\section*{The $(ss|ss)$ integral over primitive Gaussians}

\subsection*{Premises}

\textbf{Lecturer.} We use atomic units, with lengths in bohr, $a_0$, and energies in hartree, $E_{\mathrm h}$. Two electrons at $\mathbf r_1$ and $\mathbf r_2$ then repel with the energy $1/r_{12}$, where $r_{12}=|\mathbf r_1-\mathbf r_2|$. We take four primitive $s$ Gaussians, for the present without normalisation:
\begin{equation}
\begin{aligned}
g_A(\mathbf r)&=e^{-a|\mathbf r-\mathbf A|^2}, & g_B(\mathbf r)&=e^{-b|\mathbf r-\mathbf B|^2},\\
g_C(\mathbf r)&=e^{-c|\mathbf r-\mathbf C|^2}, & g_D(\mathbf r)&=e^{-d|\mathbf r-\mathbf D|^2}.
\end{aligned}
\end{equation}
The exponents $a,b,c,d$ are real and positive. The centres $\mathbf A,\mathbf B,\mathbf C,\mathbf D$ are arbitrary points, coincident or not, and each spatial integral runs over all of three-dimensional space. The $(ss|ss)$ integral is
\begin{equation}
(AB|CD)=\iint g_A(\mathbf r_1)g_B(\mathbf r_1)\,\frac{1}{r_{12}}\,g_C(\mathbf r_2)g_D(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\label{eq:def}
\end{equation}

\textbf{Student.} A matrix element needs complex conjugates and a rule for which function belongs to which electron. What does your bracket assume?

\textbf{Lecturer.} The functions are real, so conjugation changes nothing. The pair to the left of the bar belongs to electron 1 and the pair to the right to electron 2, which is the chemists' convention. Equation~\eqref{eq:def} is therefore the Coulomb energy between two charge distributions, $g_Ag_B$ and $g_Cg_D$, with charge counted in units of the electron's charge.

\subsection*{From four centres to two}

\textbf{Student.} For four centres in general position, no origin makes the integrand spherically symmetric. How do you start on six coupled integrations?

\textbf{Lecturer.} We first merge each pair into a single Gaussian. Define
\begin{equation}
p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p}.
\end{equation}
Expanding the two squares in the exponent of $g_Ag_B$ and completing the square in $\mathbf r$ gives
\begin{equation}
\begin{aligned}
a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2
&=p|\mathbf r|^2-2p\,\mathbf r\cdot\mathbf P+a|\mathbf A|^2+b|\mathbf B|^2\\
&=p|\mathbf r-\mathbf P|^2+a|\mathbf A|^2+b|\mathbf B|^2-p|\mathbf P|^2 .
\end{aligned}
\end{equation}
The last three terms do not depend on $\mathbf r$. When they are put over the denominator $p$, the terms $a^2|\mathbf A|^2$ and $b^2|\mathbf B|^2$ cancel:
\begin{equation}
\frac{(a+b)\left(a|\mathbf A|^2+b|\mathbf B|^2\right)-|a\mathbf A+b\mathbf B|^2}{p}
=\frac{ab}{p}\,|\mathbf A-\mathbf B|^2 .
\end{equation}
Exponentiating yields the Gaussian product theorem,
\begin{equation}
g_A(\mathbf r)g_B(\mathbf r)=K_{AB}\,e^{-p|\mathbf r-\mathbf P|^2},\qquad
K_{AB}=\exp\!\left(-\frac{ab}{p}|\mathbf A-\mathbf B|^2\right).
\label{eq:product}
\end{equation}

\textbf{Student.} The two factors peak at different places. Why does their product not have two peaks when the centres are far apart?

\textbf{Lecturer.} The logarithm of each factor is a concave quadratic, and the sum of two such quadratics has a single maximum. Since $\mathbf P=\mathbf A+(b/p)(\mathbf B-\mathbf A)$, that maximum lies on the segment joining the centres, nearer to the one with the larger exponent. Pulling the centres apart lowers the height $K_{AB}$ and leaves the width, which is set by $p$, unchanged.

The same algebra applies to the second pair, with
\begin{equation}
q=c+d,\qquad \mathbf Q=\frac{c\mathbf C+d\mathbf D}{q},\qquad
K_{CD}=\exp\!\left(-\frac{cd}{q}|\mathbf C-\mathbf D|^2\right).
\end{equation}
The four-centre integral has become a two-centre one:
\begin{equation}
(AB|CD)=K_{AB}K_{CD}\iint\frac{e^{-p|\mathbf r_1-\mathbf P|^2}\,e^{-q|\mathbf r_2-\mathbf Q|^2}}{r_{12}}\,d^3r_1\,d^3r_2 .
\label{eq:two}
\end{equation}
We can also integrate \eqref{eq:product} over space. Each Cartesian direction contributes the Gaussian integral $\int_{-\infty}^{\infty}e^{-px^2}dx=\sqrt{\pi/p}$, so the overlap is
\begin{equation}
S_{AB}=\int e^{-a|\mathbf r-\mathbf A|^2}e^{-b|\mathbf r-\mathbf B|^2}d^3r
=\left(\frac{\pi}{a+b}\right)^{3/2}\exp\!\left(-\frac{ab}{a+b}|\mathbf A-\mathbf B|^2\right).
\label{eq:overlap}
\end{equation}
This formula holds for any two positive exponents and any two points.

\subsection*{The Gaussian transform of the repulsion}

\textbf{Student.} The overlap formula does not apply to \eqref{eq:two}, because $1/r_{12}$ is not a Gaussian. It does not even factorise into $x$, $y$ and $z$ parts.

\textbf{Lecturer.} It is a superposition of Gaussians. For $r_{12}>0$ the substitution $v=ur_{12}$ turns $\int_0^\infty e^{-u^2r_{12}^2}du$ into $r_{12}^{-1}\int_0^\infty e^{-v^2}dv=\sqrt\pi/(2r_{12})$. Hence
\begin{equation}
\frac{1}{r_{12}}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2r_{12}^2}\,du .
\label{eq:transform}
\end{equation}
We insert this into \eqref{eq:two} and leave the integration over $u$ until last:
\begin{equation}
(AB|CD)=\frac{2}{\sqrt\pi}\,K_{AB}K_{CD}\int_0^\infty J(u)\,du,
\label{eq:outer}
\end{equation}
where
\begin{equation}
J(u)=\iint e^{-p|\mathbf r_1-\mathbf P|^2}\,e^{-u^2|\mathbf r_1-\mathbf r_2|^2}\,e^{-q|\mathbf r_2-\mathbf Q|^2}\,d^3r_1\,d^3r_2 .
\label{eq:Jdef}
\end{equation}

\textbf{Student.} The integral in \eqref{eq:transform} diverges where the electrons meet, and you have just exchanged the order of integration across that singularity. What allows it?

\textbf{Lecturer.} At $r_{12}=0$ both sides of \eqref{eq:transform} are $+\infty$, and the set $\mathbf r_1=\mathbf r_2$ has measure zero in the six-dimensional space. As a function of all seven variables, the integrand is continuous and non-negative. Tonelli's theorem states that a non-negative measurable function may be integrated in any order, with the same value, finite or infinite. If our order gives a finite value, that also proves that \eqref{eq:def} converges.

\subsection*{The six spatial integrations}

\textbf{Student.} The electrons are still coupled, through the cross term $2u^2\,\mathbf r_1\cdot\mathbf r_2$ in the exponent. What has the seventh integration bought?

\textbf{Lecturer.} At fixed $u>0$ and fixed $\mathbf r_2$, the coupling factor is a Gaussian in $\mathbf r_1$ with exponent $u^2$ and centre $\mathbf r_2$. The integral over $\mathbf r_1$ is therefore an overlap, and \eqref{eq:overlap} gives
\begin{equation}
\int e^{-p|\mathbf r_1-\mathbf P|^2}e^{-u^2|\mathbf r_1-\mathbf r_2|^2}d^3r_1
=\left(\frac{\pi}{p+u^2}\right)^{3/2}e^{-\sigma|\mathbf r_2-\mathbf P|^2},
\qquad \sigma=\frac{pu^2}{p+u^2}.
\end{equation}
The outcome is a Gaussian in $\mathbf r_2$ with the positive exponent $\sigma$ and the centre $\mathbf P$. The integral over $\mathbf r_2$ is thus a second overlap. With $R=|\mathbf P-\mathbf Q|$,
\begin{equation}
J(u)=\frac{\pi^3}{\left[(p+u^2)(\sigma+q)\right]^{3/2}}\exp\!\left(-\frac{\sigma q}{\sigma+q}R^2\right).
\end{equation}

\textbf{Student.} That expression treats $p$ and $q$ differently, whereas \eqref{eq:Jdef} is unchanged when the two distributions are exchanged. Has the order of integration left a trace?

\textbf{Lecturer.} The symmetry appears once $\sigma$ is eliminated. Define the reduced exponent $\rho$ and the dimensionless argument $T$ by
\begin{equation}
\rho=\frac{pq}{p+q},\qquad T=\rho R^2=\rho\,|\mathbf P-\mathbf Q|^2 .
\end{equation}
The bracket in the denominator is
\begin{equation}
(p+u^2)(\sigma+q)=pu^2+q(p+u^2)=(p+q)(\rho+u^2).
\end{equation}
In the exponent we multiply numerator and denominator by $p+u^2$ and use the same identity:
\begin{equation}
\frac{\sigma q}{\sigma+q}=\frac{pq\,u^2}{(p+q)(\rho+u^2)}=\frac{\rho u^2}{\rho+u^2}.
\end{equation}
Therefore
\begin{equation}
J(u)=\frac{\pi^3}{(p+q)^{3/2}(\rho+u^2)^{3/2}}\exp\!\left(-T\,\frac{u^2}{\rho+u^2}\right),
\label{eq:J}
\end{equation}
which is symmetric in $p$ and $q$. As $u\to0$ it tends to $\pi^3/(pq)^{3/2}$, the product of two uncoupled Gaussian integrals, as \eqref{eq:Jdef} requires. It is also bounded by a constant times $u^{-3}$, so its integral over $u$ is finite and the convergence of \eqref{eq:def} is proved.

\subsection*{The last integration}

\textbf{Student.} We are left with an infinite range, a fractional power and a rational function inside an exponential. Can one substitution deal with all three?

\textbf{Lecturer.} We choose the variable that makes the exponent a plain square:
\begin{equation}
t=\frac{u}{\sqrt{\rho+u^2}},\qquad
\frac{dt}{du}=\frac{1}{(\rho+u^2)^{1/2}}-\frac{u^2}{(\rho+u^2)^{3/2}}=\frac{\rho}{(\rho+u^2)^{3/2}} .
\end{equation}
The derivative is positive, so $t$ rises monotonically from $0$ to $1$ as $u$ runs from $0$ to $\infty$. The exponential in \eqref{eq:J} becomes $e^{-Tt^2}$, and the fractional power is absorbed by $du/(\rho+u^2)^{3/2}=dt/\rho$. This gives
\begin{equation}
\int_0^\infty J(u)\,du=\frac{\pi^3}{\rho\,(p+q)^{3/2}}\,F_0(T),
\end{equation}
where the Boys function of order zero is defined by
\begin{equation}
F_0(T)=\int_0^1e^{-Tt^2}\,dt .
\label{eq:boys}
\end{equation}
Now $\rho\,(p+q)^{3/2}=pq\sqrt{p+q}$, and the factor $2/\sqrt\pi$ in \eqref{eq:outer} turns $\pi^3$ into $2\pi^{5/2}$. The result is
\begin{equation}
\boxed{(AB|CD)=\frac{2\pi^{5/2}}{pq\sqrt{p+q}}\;K_{AB}\,K_{CD}\,F_0(T)}
\label{eq:result}
\end{equation}
It holds for unnormalised $s$ primitives with real positive exponents, arbitrary centres and the interaction $1/r_{12}$ in unbounded three-dimensional space.

\textbf{Student.} You have traded one integral for another and given it a name. How is $F_0$ evaluated?

\textbf{Lecturer.} The error function is $\operatorname{erf}y=(2/\sqrt\pi)\int_0^ye^{-v^2}dv$. For $T>0$ the substitution $v=\sqrt T\,t$ in \eqref{eq:boys} gives
\begin{equation}
F_0(T)=\frac12\sqrt{\frac{\pi}{T}}\;\operatorname{erf}\sqrt T .
\label{eq:erf}
\end{equation}

\textbf{Student.} That divides by zero when $\mathbf P=\mathbf Q$, which happens whenever all four functions share a centre.

\textbf{Lecturer.} The definition \eqref{eq:boys} is regular there. The power series of $e^{-Tt^2}$ converges uniformly for $0\le t\le1$, so we may integrate it term by term:
\begin{equation}
F_0(T)=\sum_{n=0}^\infty\frac{(-T)^n}{n!\,(2n+1)}=1-\frac T3+\frac{T^2}{10}-\cdots .
\end{equation}
Thus $F_0(0)=1$. For $T\ge0$ the integrand of \eqref{eq:boys} is positive and at most $1$, so $0<F_0(T)\le1$. The integral \eqref{eq:result} is consequently positive, and at fixed exponents and fixed $K_{AB}K_{CD}$ it is largest when the product centres coincide.

\subsection*{Recovering Coulomb's law}

\textbf{Student.} Two distant charge clouds should repel as $1/R$, yet the factors $K_{AB}$ and $K_{CD}$ fall off as Gaussians. Where is the long range?

\textbf{Lecturer.} Those factors depend on the separations within each pair, while the distance between the pairs enters through $F_0$. By \eqref{eq:overlap}, the two distributions carry the charges $S_{AB}=(\pi/p)^{3/2}K_{AB}$ and $S_{CD}=(\pi/q)^{3/2}K_{CD}$. Insert \eqref{eq:erf} into \eqref{eq:result} and use $\sqrt T=\sqrt\rho\,R$ together with $\sqrt\rho\,\sqrt{p+q}=\sqrt{pq}$. For $R>0$,
\begin{equation}
(AB|CD)=S_{AB}S_{CD}\,\frac{\operatorname{erf}(\sqrt\rho\,R)}{R}.
\label{eq:clouds}
\end{equation}
This is the energy of two point charges multiplied by $\operatorname{erf}\sqrt T$. To bound the difference, note that $(y+v)^2\ge y^2+v^2$ for $y,v\ge0$, so that
\begin{equation}
0<1-\operatorname{erf}y=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(y+v)^2}dv\le e^{-y^2}.
\label{eq:bound}
\end{equation}
The integral lies below the point-charge energy $S_{AB}S_{CD}/R$ by a fraction of at most $e^{-T}$, and Coulomb's law is recovered as $T\to\infty$.

\textbf{Student.} That limit tests the prefactor, but a wrong $\rho$ inside the error function would pass it too. Can you obtain \eqref{eq:clouds} without the transform?

\textbf{Lecturer.} We can use the shell theorem of electrostatics: a uniformly charged spherical shell acts outside itself as a point charge at its centre and produces a constant potential inside. Take the cloud of unit charge $n_p(x)=(p/\pi)^{3/2}e^{-px^2}$, where $x$ is the distance from $\mathbf P$. Its potential at the distance $r$ is
\begin{equation}
V(r)=\frac1r\int_0^r4\pi x^2n_p(x)\,dx+\int_r^\infty4\pi x\,n_p(x)\,dx=\frac{\operatorname{erf}(\sqrt p\,r)}{r}.
\end{equation}
Here integration by parts turns the first term into $\operatorname{erf}(\sqrt p\,r)/r-2\sqrt{p/\pi}\,e^{-pr^2}$, and the second term cancels the exponential.

Now place a unit cloud of exponent $q$ at $\mathbf Q$. Let $\mu$ be the cosine of the polar angle about $\mathbf P$, measured from the direction of $\mathbf Q$. The charge of this cloud per unit radius on the sphere of radius $r$ about $\mathbf P$ is
\begin{equation}
2\pi r^2\left(\frac q\pi\right)^{3/2}\int_{-1}^1e^{-q(r^2+R^2-2rR\mu)}d\mu
=\sqrt{\frac q\pi}\,\frac rR\left[e^{-q(r-R)^2}-e^{-q(r+R)^2}\right].
\end{equation}
Multiplying by $V(r)$ and integrating over $r$ gives the interaction energy $W$ of the two unit clouds:
\begin{equation}
W=\frac1R\sqrt{\frac q\pi}\int_0^\infty\operatorname{erf}(\sqrt p\,r)\left[e^{-q(r-R)^2}-e^{-q(r+R)^2}\right]dr .
\label{eq:radial}
\end{equation}

\textbf{Student.} That integral contains $p$ and $q$ separately, and there is no $\rho$ in it.

\textbf{Lecturer.} The error function is odd, so the change $r\to-r$ in the second term extends the first term to the whole real line. With $x=r-R$,
\begin{equation}
RW=\sqrt{\frac q\pi}\int_{-\infty}^\infty\operatorname{erf}\!\left(\sqrt p\,(x+R)\right)e^{-qx^2}dx .
\end{equation}
The right side vanishes at $R=0$, where its integrand is odd. The derivative of the integrand with respect to $R$ is bounded by a constant times $e^{-qx^2}$, so we may differentiate under the integral sign. The one-dimensional form of \eqref{eq:overlap} then gives
\begin{equation}
\frac{d(RW)}{dR}=\frac{2\sqrt{pq}}{\pi}\int_{-\infty}^\infty e^{-p(x+R)^2-qx^2}dx=2\sqrt{\frac\rho\pi}\,e^{-\rho R^2}.
\end{equation}
Integrating from $0$ to $R$ yields $RW=\operatorname{erf}(\sqrt\rho\,R)$. Multiplication of $W$ by the charges $S_{AB}S_{CD}$ reproduces \eqref{eq:clouds}, with the same $\rho$.

The distance $R$ is varied in the figure, which compares $W=\operatorname{erf}(\sqrt\rho\,R)/R$ with the point-charge energy $1/R$ for the fixed reduced exponents $\rho=0.075$, $0.3$ and $1.2\,a_0^{-2}$. Each curve levels off at the finite value $2\sqrt{\rho/\pi}$ as the clouds merge and approaches Coulomb's law from below once $R$ exceeds about $1/\sqrt\rho$, so more diffuse clouds must be farther apart to act as point charges. The vertical line marks $R=2.400\,a_0$, the separation in the methane model below, to which the middle exponent belongs.

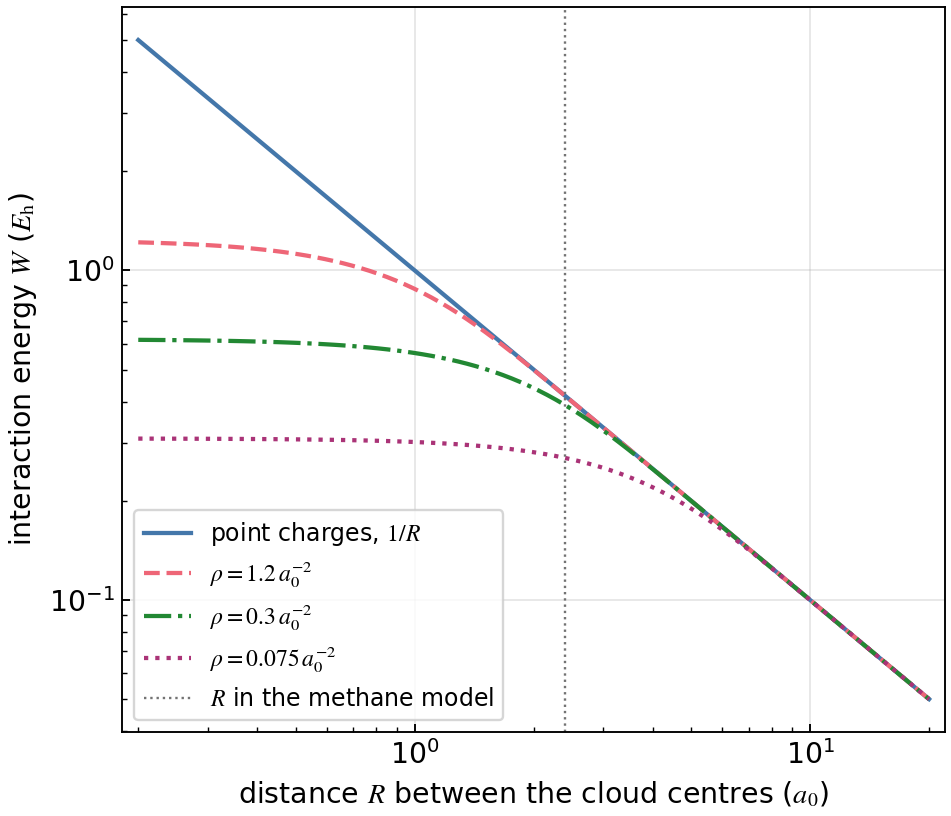

\subsection*{Four hydrogen centres in methane}

\textbf{Student.} Your functions are not normalised, so \eqref{eq:result} is not yet a matrix element between orbitals of unit norm.

\textbf{Lecturer.} Setting $b=a$ and $\mathbf B=\mathbf A$ in \eqref{eq:overlap} gives $\int g_A^2\,d^3r=(\pi/2a)^{3/2}$. The normalising factor and the normalised integral are therefore
\begin{equation}
N_a=\left(\frac{2a}{\pi}\right)^{3/4},\qquad (AB|CD)_{\mathrm n}=N_aN_bN_cN_d\,(AB|CD).
\end{equation}
We model CH$_4$ as a regular tetrahedron with the carbon nucleus at the origin and an assumed carbon--hydrogen distance $r_0=1.1$~\AA. Each hydrogen atom carries one primitive with the assumed exponent $a=b=c=d=0.3\,a_0^{-2}$. The numbers that follow belong to this model. With $\ell=r_0/\sqrt3=1.200\,a_0$, the four hydrogen nuclei are at
\begin{equation}
\begin{aligned}
\mathbf A&=\ell\,(1,1,1), & \mathbf B&=\ell\,(1,-1,-1),\\
\mathbf C&=\ell\,(-1,1,-1), & \mathbf D&=\ell\,(-1,-1,1).
\end{aligned}
\end{equation}

\textbf{Student.} Four atoms can be split into two pairs in three ways. Which of the three integrals are we computing?

\textbf{Lecturer.} In this model they are equal. Each splitting selects two opposite edges of the tetrahedron, each of squared length $8\ell^2$. For equal exponents the product centres are the midpoints of these edges, which lie a distance $2\ell$ apart in each splitting. For ours, $\mathbf P=(\ell,0,0)$ and $\mathbf Q=(-\ell,0,0)$, and
\begin{equation}
p=q=2a,\qquad \rho=a,\qquad T=4a\ell^2,\qquad K_{AB}=K_{CD}=e^{-4a\ell^2}=e^{-T}.
\end{equation}
Multiplying \eqref{eq:result} by $N_a^4=(2a/\pi)^3$ gives
\begin{equation}
(AB|CD)_{\mathrm n}=2\sqrt{\frac a\pi}\;e^{-2T}F_0(T).
\end{equation}
The edge length is $3.395\,a_0$, and the product centres are separated by $R=2.400\,a_0$. In atomic units the ingredients of \eqref{eq:result} are
\begin{equation}
\begin{aligned}
T&=1.728, & F_0(T)&=0.6316,\\
K_{AB}=K_{CD}&=0.1776, & \frac{2\pi^{5/2}}{pq\sqrt{p+q}}&=88.72.
\end{aligned}
\end{equation}
They give the unnormalised value $(AB|CD)=1.767$, and the normalising factor of each function is $N_a=0.2889$.

\textbf{Student.} How much of the normalised value would two point charges at $\mathbf P$ and $\mathbf Q$ account for?

\textbf{Lecturer.} Each normalised pair distribution carries the charge $N_a^2S_{AB}=e^{-T}$, so the point charges would give $e^{-2T}/R=0.01314\,E_{\mathrm h}$. The integral is smaller than this by the fraction $1-\operatorname{erf}\sqrt T$, which is 6.30\%, within the bound of 17.8\% set by \eqref{eq:bound}. The radial integral \eqref{eq:radial}, evaluated numerically and multiplied by the two charges, gives $0.01231\,E_{\mathrm h}$. This agrees with the closed formula, by which the four-centre integral among the hydrogen atoms of the model is
\begin{equation}
(AB|CD)_{\mathrm n}=0.01231\,E_{\mathrm h}=0.335\ \mathrm{eV}.
\end{equation}